Question: Where does the extra kT/q in the surface-potential drain current of a HEMT come from?

I have a GaN HEMT at 425 K. The sheet density n of channel electrons obeys qn = C(V_go − ψ), where ψ is the channel potential plus the Fermi-level shift, and the Fermi level depends logarithmically on n. How do drift and diffusion together lead to

I = (μWC/L) (V_go − ψ_m + kT/q) (ψ_d − ψ_s), with ψ_m = (ψ_s + ψ_d)/2,

and what current does this give just above threshold?

Answer:

The term kT/q is the diffusion current. Charge control ties the density gradient to the potential gradient, so diffusion adds a constant voltage to the factor V_go − ψ that drift supplies. Here is the full derivation.

PREMISES AND CONVENTIONS

q > 0 is the elementary charge, so an electron carries −q. The coordinate x runs along the channel from the source (x = 0) to the drain (x = L), and W is the channel width. The current I counts as positive when it enters at the drain and leaves at the source.

(a) Steady state. There is no gate leakage, generation or recombination, and nothing varies across the width. Charge conservation then makes I the same at every x.

(b) Transport. The temperature T and the mobility μ are constant along the channel. The electrochemical potential energy of the electrons is −qV(x), which defines the channel potential V. It equals V_S at the source end and V_D at the drain end. The driving force on an electron is −d(−qV)/dx = q dV/dx, so the mean velocity towards the drain is μ dV/dx. Electrons moving towards the drain carry conventional current towards the source, hence

I = μW qn dV/dx.   (1)

(c) Surface potential. Let E₁(x) be the edge of the occupied subband and E_F = −qV − E₁ the height of the Fermi level above that edge. With the Fermi-level shift φ = E_F/q,

ψ = V + φ = −E₁/q.   (2)

So ψ follows the band edge, and its gradient is the one that causes drift.

(d) Charge control. The gate capacitance per area C is constant, and the potential varies slowly enough along x for each section to act as a parallel-plate capacitor:

qn = C(V_go − ψ), with V_go = V_G − V_off.   (3)

The constant V_off contains the fixed polarisation charge and the band offsets.

(e) Fermi-level law. One parabolic subband of mass m with two spin states has m/(πħ²) states per area and energy. Filling it with the Fermi function gives

n = N ln(1 + exp(E_F/kT)), with N = m kT/(πħ²).   (4)

For exp(E_F/kT) ≪ 1 the logarithm reduces to exp(E_F/kT), so that

φ = (kT/q) ln(n/N).   (5)

This low-occupancy form is the logarithmic law used below.

STEP 1: SEPARATE DRIFT AND DIFFUSION

From (2), V = ψ − φ. Differentiating (5) at constant T gives dφ/dx = (kT/q)(1/n) dn/dx. Therefore

dV/dx = dψ/dx − (kT/q)(1/n) dn/dx.

Insert this in (1):

I = μW (qn dψ/dx − kT dn/dx).   (6)

The first term is drift in the band-edge gradient. The second is diffusion with the coefficient D = μkT/q, which is the Einstein relation. When ψ rises towards the drain, (3) makes n fall, and both terms are positive.

STEP 2: ELIMINATE THE DENSITY

Since V_go and C do not depend on x, (3) gives

q dn/dx = −C dψ/dx.

The diffusion term in (6) becomes −kT dn/dx = (kT/q) C dψ/dx. Together with qn from (3),

I = μWC (V_go − ψ + kT/q) dψ/dx.   (7)

This is where the extra voltage enters, with a plus sign.

STEP 3: INTEGRATE ALONG THE CHANNEL

Write ψ_s = ψ(0) and ψ_d = ψ(L). Because I is constant, integrating (7) from x = 0 to x = L gives

IL = μWC ∫ (V_go − ψ + kT/q) dψ, from ψ_s to ψ_d
   = μWC [(V_go + kT/q)(ψ_d − ψ_s) − (ψ_d² − ψ_s²)/2].

Now ψ_d² − ψ_s² = (ψ_d − ψ_s)(ψ_d + ψ_s) = 2ψ_m(ψ_d − ψ_s). Taking out the common factor,

I = (μWC/L) (V_go − ψ_m + kT/q) (ψ_d − ψ_s).   (8)

This is the stated result. The midpoint ψ_m appears because the integrand is linear in ψ.

In terms of the end densities n_s and n_d, (3) turns (8) into

I = (μW/L) [q²(n_s² − n_d²)/(2C) + kT(n_s − n_d)].   (9)

The first term is the drift part and the second the diffusion part.

STEP 4: FIND THE END POTENTIALS

ψ_s and ψ_d are not the terminal voltages. At either end, (2), (3) and (5) require

ψ = V + (kT/q) ln[C(V_go − ψ)/(qN)].

Define the dimensionless charge y = (V_go − ψ)/(kT/q) and the constant a = q²N/(C kT). Then C(V_go − ψ)/(qN) = y/a, and the condition reads

y + ln y = ln a + q(V_go − V)/kT.   (10)

The left side increases strictly from −∞ to +∞ for y > 0, so there is one solution. Exponentiating,

y e^y = a exp[q(V_go − V)/kT],

y = Λ(a exp[q(V_go − V)/kT]),   (11)

where Λ is the principal Lambert function, defined by Λ(z) exp Λ(z) = z for z > 0. Setting V = V_S gives y_s, and V = V_D gives y_d. The potentials follow from ψ = V_go − (kT/q) y.

Equation (8) in these variables is

I = (μWC/L) (kT/q)² [(y_s² − y_d²)/2 + y_s − y_d].   (12)

NUMERICAL ILLUSTRATION: A MODEL GaN HEMT AT 425 K

The bias is V_S = 0, V_D = 100 mV and V_go = 20 mV. The gate length is L = 1 µm and the width W = 100 µm.

The assumed model parameters are an electron mass of 0.2 free-electron masses, a mobility of 800 cm²/(V s), a barrier thickness of 20 nm and a relative barrier permittivity of 9. The current below is therefore that of the model.

Constants:
kT/q = 36.6 mV
C = ε₀ε_r/d = 0.00398 F/m², with d the barrier thickness and ε_r its relative permittivity
N = 3.06 × 10¹² cm⁻²
a = 33.6

End values from (11):
y_s = 2.97, so ψ_s = −88.8 mV and n_s = 2.71 × 10¹¹ cm⁻²
y_d = 1.17, so ψ_d = −22.9 mV and n_d = 1.07 × 10¹¹ cm⁻²

The negative potentials mean that the Fermi level lies far enough below the subband edge to outweigh V in ψ = V + φ.

The factors in (8) are
V_go − ψ_m + kT/q = 112 mV
ψ_d − ψ_s = 65.9 mV

and the drain current is

I = 0.236 mA.

By (9), diffusion carries 32.6 percent of it. Dropping kT/q from (8), with the same end potentials, would remove precisely this share.

V_go is varied in the figure, which shows the current (8) and its drift and diffusion parts from (9), with V_S = 0, V_D = 100 mV, the temperature of 425 K and the other model parameters held fixed. Diffusion is the larger part at the low end, and drift overtakes it before V_go reaches zero.

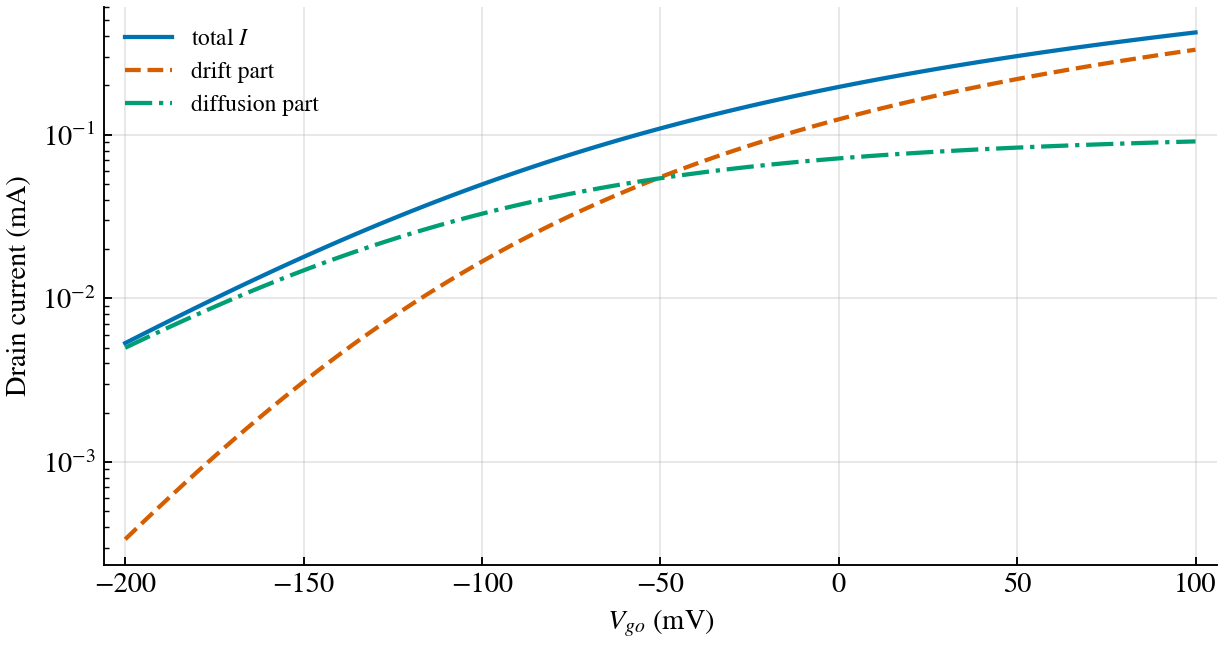

The low-occupancy premise can be checked with the same numbers. Under (5), exp(E_F/kT) = n/N, which is 0.0884 at the source and smaller at the drain. To see what this does to the current, keep the full law (4). Then φ = (kT/q) ln[exp(y/a) − 1], and (10) is replaced by

y + ln[exp(y/a) − 1] = q(V_go − V)/kT.

Solving this at the two ends gives new values y_s′ and y_d′. Integrating (1) over V, with dV expressed through dy, gives

I′ = (μWC/L) (kT/q)² ∫ y {1 + 1/[a(1 − exp(−y/a))]} dy, from y_d′ to y_s′.

Its value is I′ = 0.234 mA. At this bias the logarithmic law thus overestimates the model's current by 1.0 percent.